# A proton leaves its trap, perhaps for good

A proton has just broken out of a trap in a crystal and sits on a neighbouring site. It may hop straight back in, or move off and wander back later. What is the chance that it never enters the trap again? The figure answers this for a model: an endless simple cubic lattice with one trap, no electric field, and equal rates for all hops outside the trap except the hop back into it. That hop is $w$ times as fast as any other.

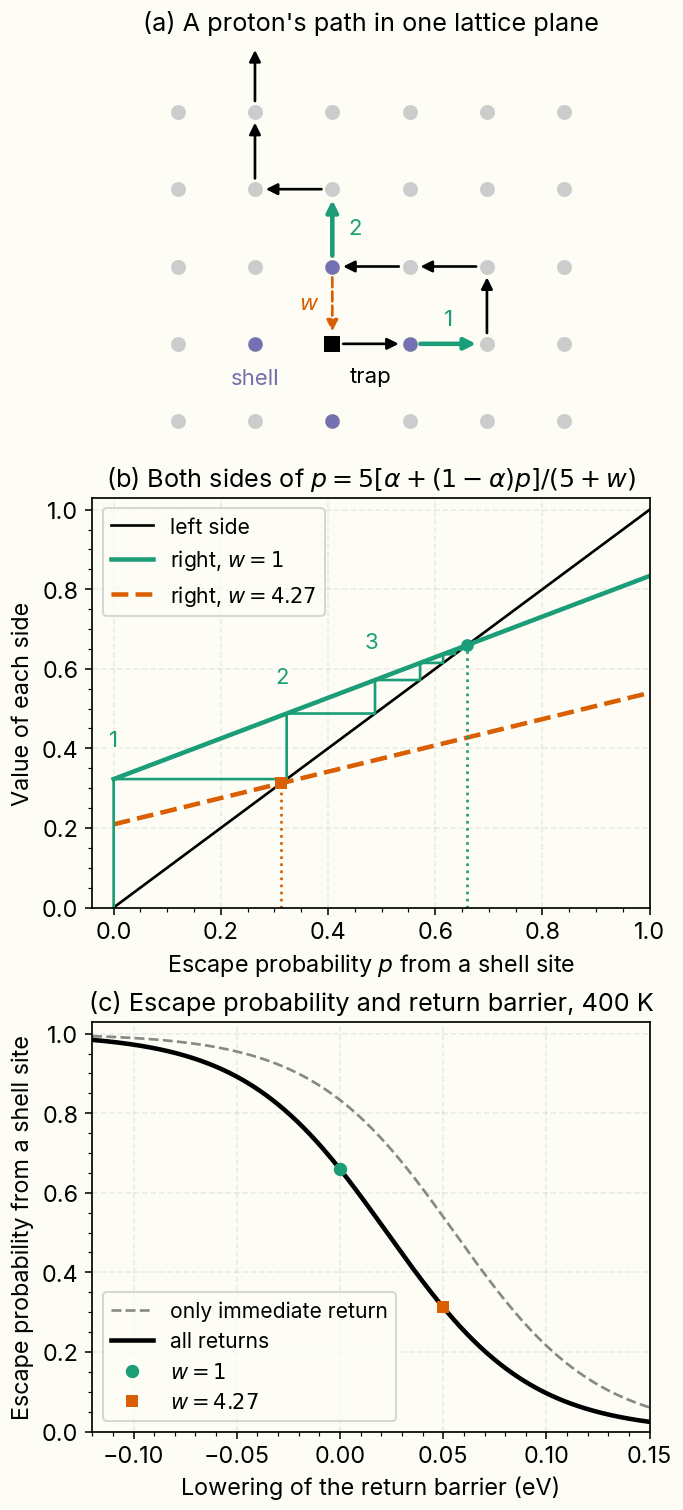

## What is drawn

**Top panel: the journey.** Dots form a flat grid, six across and five high. A black square, the trap, replaces the third dot from the left in the second row from the bottom. Its four nearest dots are violet and belong to the "shell". Two more shell sites lie outside this plane, above and below the trap.

Arrows follow the proton. It hops right from the trap to a shell site, then right again along a thick green arrow marked 1, leaving the shell. It goes up one site and left two, which brings it to the shell site directly above the trap. Here a dashed orange arrow marked $w$ points down into the trap, but the proton takes the green arrow marked 2, upwards. It then moves left, and up out of the picture.

**Middle panel: the bookkeeping.** Both axes show probabilities from 0 to 1. A black diagonal rises from corner to corner. A solid green line, for $w=1$, climbs less steeply, from 0.32 at the left edge to 0.83 at the right. A dashed orange line, for $w=4.27$, climbs from 0.21 to 0.54. Each meets the diagonal once, at a green dot and an orange square. A thin green staircase starts at the lower left corner and climbs between the diagonal and the green line, its steps shrinking towards the green dot. The first three are numbered.

**Bottom panel: the outcome at 400 K.** The horizontal axis shows how far the barrier for the hop back is lowered, from −0.12 to 0.15 eV. Two S-shaped curves fall from nearly 1 to below 0.1. The dashed grey one counts only an immediate return as failure; the solid black one counts every return. Black lies to the left of grey throughout. The green dot and orange square reappear on it, at 0 and 0.05 eV.

## What it means

The staircase numbers count the same events as the green arrows. The height of riser 1 is the chance that the proton's first departure from the shell is its last. Riser 2 is the chance that it comes back to the shell, avoids the trap, and leaves for good on its second departure. If the drawn proton never returns, its story belongs to riser 2.

Each riser is smaller than the one before by a fixed factor, the slope of the green line: $0.83-0.32=0.51$. This is the chance of leaving the shell and coming back to it. Adding all the risers gives the total escape probability,

$$p=\frac{0.32}{1-0.51}\approx0.65,$$

which agrees with the green dot within reading accuracy. The same sum with the two ends of the orange line gives the height of the orange square. A barrier change of only 0.05 eV cuts the chance of escape to less than half.

How much does the later wandering matter? With $w=1$, five of six equally likely hops lead out of the shell, so riser 1 equals $\tfrac56\alpha$, where $\alpha$ is the chance that a proton which has just left the shell never visits it again. Hence $\alpha\approx0.32\times\tfrac65\approx0.38$. Of the five ways out, only about $5\times0.38=1.9$ count as real exits.

This number doesn't depend on $w$, because the altered hop starts inside the shell. The competition is therefore always $w$ against 1.9, instead of $w$ against 5. Since $w$ grows exponentially as the barrier is lowered, that fixed ratio becomes a fixed sideways shift in the bottom panel. The black curve passes one half just above 0.02 eV and the grey one near 0.055 eV, and the horizontal gap is the same at every height. For the proton's chance of escape, all the later returns together act like a return barrier lowered by about 0.03 eV, roughly the thermal energy $k_BT$ at 400 K.